# Steps that take up room: the first correction to the cube-root law of faceting

Below a reconstruction transition, a vicinal surface can separate into flat reconstructed facets and unreconstructed bunches of steps. The slope of the bunches grows as $(T_c-T)^{1/3}$ if step repulsion adds a term $gp^3$ to the free energy. We show that the repulsion free energy of wandering, non-crossing steps is purely cubic in $p$ when they are lines of zero width. We then give them a width and find what happens to the slope. At each **Predict**, work out an answer before reading on.

## 1. Premises

All surface free energies are per unit area projected on the flat facet. The slope is $p=\tan\theta=h/\ell$, where $\theta$ is the angle to the facet, $h$ the step height and $\ell$ the mean step spacing.

1. The unreconstructed phase has the free energy
$$f(p)=f_0+\frac{\beta p}{h}+e(p).$$
Here $f_0$ belongs to the flat unreconstructed surface, $\beta$ is the free energy per length of an isolated step, and $e(p)$ is the contribution of step repulsion.
2. The reconstructed phase contains no steps and has the free energy $f_0-\Delta$. We take $\Delta=st$, with the undercooling $t=T_c-T>0$ and a constant entropy difference per area $s>0$.
3. The surface is in equilibrium at a fixed mean slope $\bar p$, so the number of steps is conserved. Boundaries between the phases carry no free energy.
4. Steps wander with a constant stiffness $\tilde\beta$. They cannot cross, and they exert no force on each other at a distance.
5. Steps have zero width: two neighbours may approach until they touch.

Premise 5 is the one under examination.

## 2. The coexistence condition

Let the steps gather into bunches of slope $p\ge\bar p$. Since their number is conserved, the bunches cover the fraction $\bar p/p$ of the projected area, and facets cover the rest. The mean free energy is

$$F(p)=\left(1-\frac{\bar p}{p}\right)(f_0-\Delta)+\frac{\bar p}{p}f(p)
=f_0-\Delta+\frac{\beta\bar p}{h}+\bar p\,\frac{e(p)+\Delta}{p}.$$

**Predict.** Will the slope that minimises $F$ depend on $\beta$?

It will not. Bunching moves steps without creating any, so $\beta$ appears in a term independent of $p$. Differentiation gives

$$\frac{dF}{dp}=\frac{\bar p}{p^2}\,\bigl[\Pi(p)-\Delta\bigr],\qquad \Pi(p)\equiv p\,e'(p)-e(p).$$

The coexistence slope $p_c$ therefore obeys

$$\Pi(p_c)=\Delta. \tag{1}$$

This is the common-tangent construction: the tangent to $f$ at $p_c$ meets the axis $p=0$ at $f_0-\Pi(p_c)=f_0-\Delta$, the free energy of the facet. If $\Pi$ increases with $p$, the solution is a minimum of $F$. The surface then separates when $\bar p<p_c$ and stays uniform when $\bar p\ge p_c$.

Equation (1) is also a balance of forces. A bunch of $N$ steps and width $L$ has the repulsion free energy $E=L\,e(Nh/L)$ per unit step length, and $-\partial E/\partial L=\Pi$ at fixed $N$. Thus $\Pi$ is the two-dimensional pressure of the steps, which resists a facet that gains $\Delta$ per unit area by widening.

Neither premise 4 nor premise 5 has been used so far. Both must enter through $e(p)$.

## 3. Where zero width enters

Describe step $j$ by its position $x_j(y)$, with $y$ running along the steps. Wandering costs $\tfrac12\tilde\beta\,(dx_j/dy)^2$ per unit length. Over a length $\delta y$, the Boltzmann weight of a sideways displacement is then a Gaussian of variance $k_BT\,\delta y/\tilde\beta$. Its normalisation factor is counted in $\beta$.

With these Gaussian weights, the partition function $Z$ of steps ending at $x_1,\dots,x_N$ obeys a diffusion equation in $y$:

$$k_BT\,\frac{\partial Z}{\partial y}=-\hat HZ,\qquad 
\hat H=-\frac{(k_BT)^2}{2\tilde\beta}\sum_{j=1}^N\frac{\partial^2}{\partial x_j^2}.$$

For long steps $Z\propto\exp(-Ey/k_BT)$, where $E$ is the lowest eigenvalue of $\hat H$. This eigenvalue is the repulsion free energy per unit length.

Confine the steps between walls at $0$ and $L$. Premises 4 and 5 make the allowed region

$$0<x_1<x_2<\dots<x_N<L,$$

with $Z=0$ on its boundary. **The assumption of zero width enters here:** $Z$ vanishes at $x_{j+1}-x_j=0$, and any positive separation is allowed.

**Predict.** Which quantum system has wavefunctions that vanish whenever two coordinates coincide?

Free spinless fermions do. An eigenfunction in the ordered region extends to an antisymmetric function in the whole box, so the lowest state fills the wave numbers $n\pi/L$ with $n=1,\dots,N$:

$$E=\frac{(k_BT)^2}{2\tilde\beta}\sum_{n=1}^N\left(\frac{n\pi}{L}\right)^2
=\frac{\pi^2(k_BT)^2}{12\tilde\beta}\,\frac{N(N+1)(2N+1)}{L^2}. \tag{2}$$

Let $N$ and $L$ tend to infinity at fixed $\ell=L/N$. Then

$$e=\frac EL=\frac{\pi^2(k_BT)^2}{6\tilde\beta\,\ell^3}=gp^3,\qquad 
g=\frac{\pi^2(k_BT)^2}{6\tilde\beta h^3}. \tag{3}$$

The pressure is $\Pi=3gp^3-gp^3=2gp^3$. Writing $p_0$ for the solution of (1) at zero width, we obtain

$$p_0=\left(\frac{\Delta}{2g}\right)^{1/3}=\left(\frac{s}{2g}\right)^{1/3}(T_c-T)^{1/3}. \tag{4}$$

We hold $g$ at its value at $T_c$, so that (4) is a pure power law in $t$. Section 6 derives the effect of this choice.

## 4. Giving the steps a width

Replace premise 5 by the rule that neighbouring steps cannot come closer than a distance $w$. The partition function now vanishes at $x_{j+1}-x_j=w$.

**Predict.** Can a change of variables turn this into the problem already solved?

Remove the excluded distances by setting

$$u_j=x_j-(j-1)w.$$

A constant shift leaves the derivatives in $\hat H$ unchanged. The allowed region becomes $0<u_1<\dots<u_N<L-(N-1)w$, which is the zero-width problem in a shorter box. Equation (2) therefore holds with $L$ replaced by $L-(N-1)w$.

The projected area of the bunch is still set by $L$. Dividing $E$ by $L$ and taking the same limit gives

$$e(p)=\frac{\pi^2(k_BT)^2}{6\tilde\beta\,\ell\,(\ell-w)^2}=\frac{gp^3}{(1-bp)^2},\qquad b\equiv\frac wh, \tag{5}$$

for $bp<1$. The factor $1/\ell$ counts steps per unit width, and the factor $1/(\ell-w)^2$ comes from confining each step to the free part of its spacing. For small $bp$,

$$e(p)=gp^3+2gb\,p^4+\dots$$

The first effect of the width is a quartic term in the free energy.

## 5. The correction to the slope

**Predict.** Does a positive quartic term make the bunches steeper or shallower? With what power of $t$ does the relative change grow?

A term proportional to $p^m$ in $e$ appears in $\Pi$ multiplied by $m-1$. For $e=gp^3+cp^4$, equation (1) reads

$$2gp_c^3+3cp_c^4=\Delta.$$

Put $p_c=p_0(1+\epsilon)$ and keep first order in $\epsilon$ and $c$. The terms $2gp_0^3$ and $\Delta$ cancel, leaving $6gp_0^3\,\epsilon+3cp_0^4=0$, or $\epsilon=-cp_0/(2g)$. With $c=2gb$ the first correction is

$$\boxed{\,p_c\simeq p_0\,(1-bp_0)\,} \tag{6}$$

The bunches become shallower. At a given slope, steps with a width exert a higher pressure, so they balance $\Delta$ at a wider spacing. The relative correction $bp_0$ is proportional to $t^{1/3}$: reducing it tenfold requires an undercooling a thousand times smaller.

The model can also be solved to all orders in $b$. From (5),

$$\Pi(p)=\frac{2gp^3}{(1-bp)^2}+\frac{2gb\,p^4}{(1-bp)^3}=2g\left(\frac{p}{1-bp}\right)^3.$$

This rises monotonically from zero to infinity on $0<p<1/b$, so (1) has one solution, and that solution minimises $F$. Taking the cube root gives $p_c/(1-bp_c)=p_0$, hence

$$p_c=\frac{p_0}{1+bp_0},\qquad\text{or}\qquad \ell_c=\ell_0+w, \tag{7}$$

where $\ell_c=h/p_c$ and $\ell_0=h/p_0$. The reconstruction fixes the free distance between steps, and the width is added to it.

Two error measures follow from (7). The true slope of the model lies below the cube-root law by the fraction

$$\frac{p_0-p_c}{p_0}=bp_c=\frac{w}{\ell_c}.$$

The first-order result (6), divided by (7), equals $1-(bp_0)^2$, so it falls short of $p_c$ by the fraction $(bp_0)^2$.

**Predict.** On a plot of $\ln p_c$ against $\ln t$, is the local exponent above or below $1/3$?

It is below, because the fractional reduction grows with $t$. Using $d\ln p_0/d\ln t=1/3$ in (7),

$$\nu\equiv\frac{d\ln p_c}{d\ln t}=\frac{1}{3(1+bp_0)}=\frac{1-bp_c}{3}. \tag{8}$$

The exponent $1/3$ is recovered in the limit $t\to0$.

## 6. Size of the correction for a model of vicinal Si(111)

Take $T_c=$ 1130 K for the $7\times7$ transition. The other four parameters are assumed round values, so the numbers below belong to the model and are not measured properties of silicon:

- step height $h=$ 0.3 nm;
- step stiffness $\tilde\beta=$ 0.3 eV/nm;
- entropy difference $s=$ 0.01 meV/(nm² K);
- closest approach $w=$ 0.6 nm.

These give $b=$ 2.0 and, from (3) at $T_c$, $g=$ 1.93 eV/nm². Equations (4), (7) and (8) then yield the following values.

| $t$ (K) | $p_0$ | $p_c$ | $\ell_c$ (nm) | first-order reduction $bp_0$ (%) | full reduction $bp_c$ (%) | $\nu$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.00638 | 0.00630 | 47.6 | 1.28 | 1.26 | 0.329 |
| 1 | 0.0137 | 0.0134 | 22.4 | 2.75 | 2.68 | 0.324 |
| 10 | 0.0296 | 0.0280 | 10.7 | 5.92 | 5.59 | 0.315 |
| 30 | 0.0427 | 0.0393 | 7.62 | 8.54 | 7.87 | 0.307 |

At 10 K below the transition, the width lowers the slope by 5.6 %, and the first-order formula (6) misses the full result by 0.35 %. For the reduction $bp_c$ to stay below a tolerance $\delta$, equations (4) and (7) require

$$t<\frac{2g}{s}\left[\frac{\delta}{b(1-\delta)}\right]^3.$$

A tolerance of 1 % confines the cube-root law to undercoolings below 0.050 K.

**Predict.** Which assumed parameter affects the size of the correction most strongly?

Insert (3) into (4):

$$bp_0=\frac{w}{\ell_0}=w\left[\frac{3\tilde\beta\,s\,t}{\pi^2(k_BT_c)^2}\right]^{1/3}.$$

The step height cancels. Doubling the stiffness or the entropy difference multiplies the correction by $2^{1/3}$, whereas doubling $w$ doubles it.

We can now assess the choice of holding $g$ fixed. At constant stiffness, (3) gives $g\propto T^2$, which would multiply $p_0$ by

$$\left(1-\frac{t}{T_c}\right)^{-2/3}=1+\frac{2t}{3T_c}+\dots$$

This change is linear in $t$, so the width correction, of order $t^{1/3}$, dominates it as $t\to0$. At $t=$ 10 K it raises $p_0$ by 0.59 %, and at $t=$ 30 K by 1.8 %. Both are smaller than the corresponding reductions in the table.

The relative change of the slope is plotted in magnitude against the undercooling for the model parameters above, with $b=$ 2.0. The full reduction $bp_c$ crosses the tolerance of 1 % already at $t=$ 0.050 K, and the first-order value $bp_0$ follows it closely, lying slightly above it at large $t$. The increase that $g\propto T^2$ would cause stays well below both over the whole range shown.

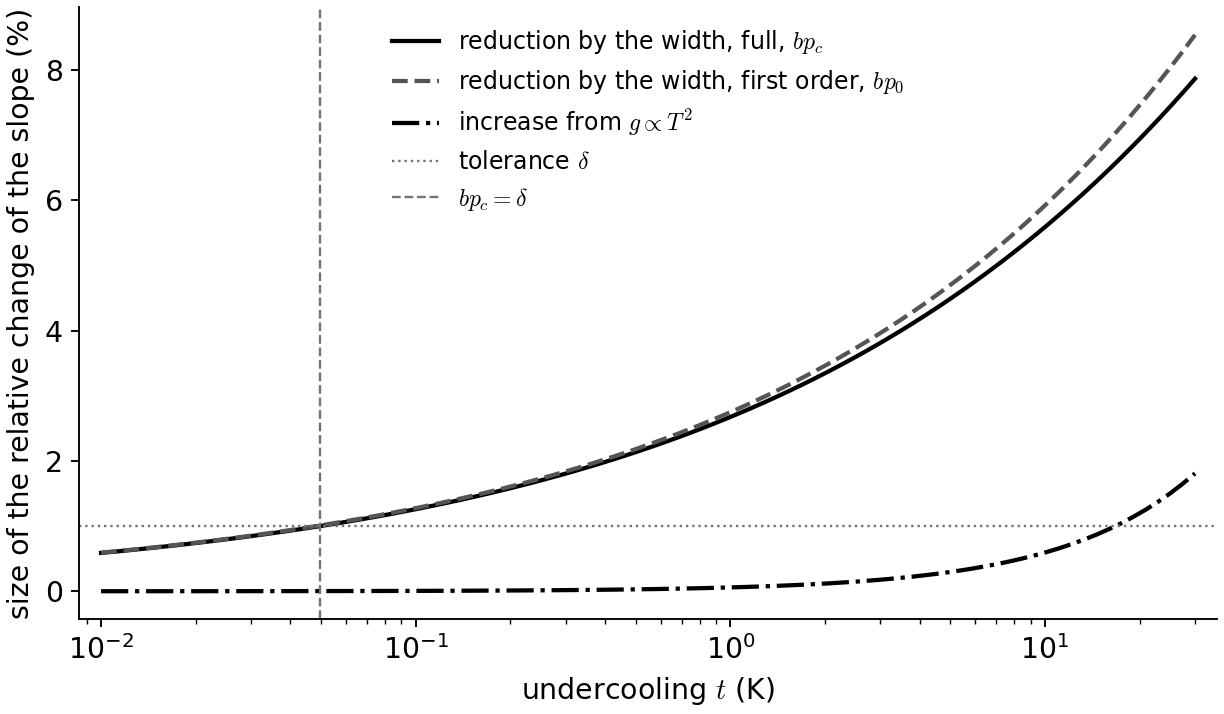

## 7. Two questions to finish

**Predict.** A model surface of mean slope $\bar p=$ 0.02 is cooled through $T_c$. Does the step width advance or delay the onset of faceting?

Facets appear when $p_c$ has risen to $\bar p$, that is, when $st=\Pi(\bar p)$:

$$t_{\rm on}=\frac{2g\bar p^{\,3}}{s\,(1-b\bar p)^3}.$$

The onset is delayed, from an undercooling of 3.08 K at zero width to 3.48 K. This is an increase of 13 %. To first order the increase is $3b\bar p$, three times the relative correction to the slope, because the undercooling depends on the cube of the slope.

**Predict.** You are given the step spacing in the bunches at two undercoolings, $t$ and $8t$. Can you find $w$ without knowing $s$ or $\tilde\beta$?

Since $\ell_0\propto t^{-1/3}$, the free distance halves between the two. Equation (7) gives $\ell_c(t)=\ell_0(t)+w$ and $\ell_c(8t)=\tfrac12\ell_0(t)+w$, so

$$w=2\,\ell_c(8t)-\ell_c(t).$$

For $t=$ 1 K the model spacings are $\ell_c(t)=$ 22.4 nm and $\ell_c(8t)=$ 11.5 nm, which return $w=$ 0.6 nm. More generally, under premises 1 to 4, with a constant closest approach $w$, fixed $g$ and $\bar p<p_c$, a plot of $\ell_c$ against $(T_c-T)^{-1/3}$ is a straight line with intercept $w$. The cube-root law is the case in which that line passes through the origin.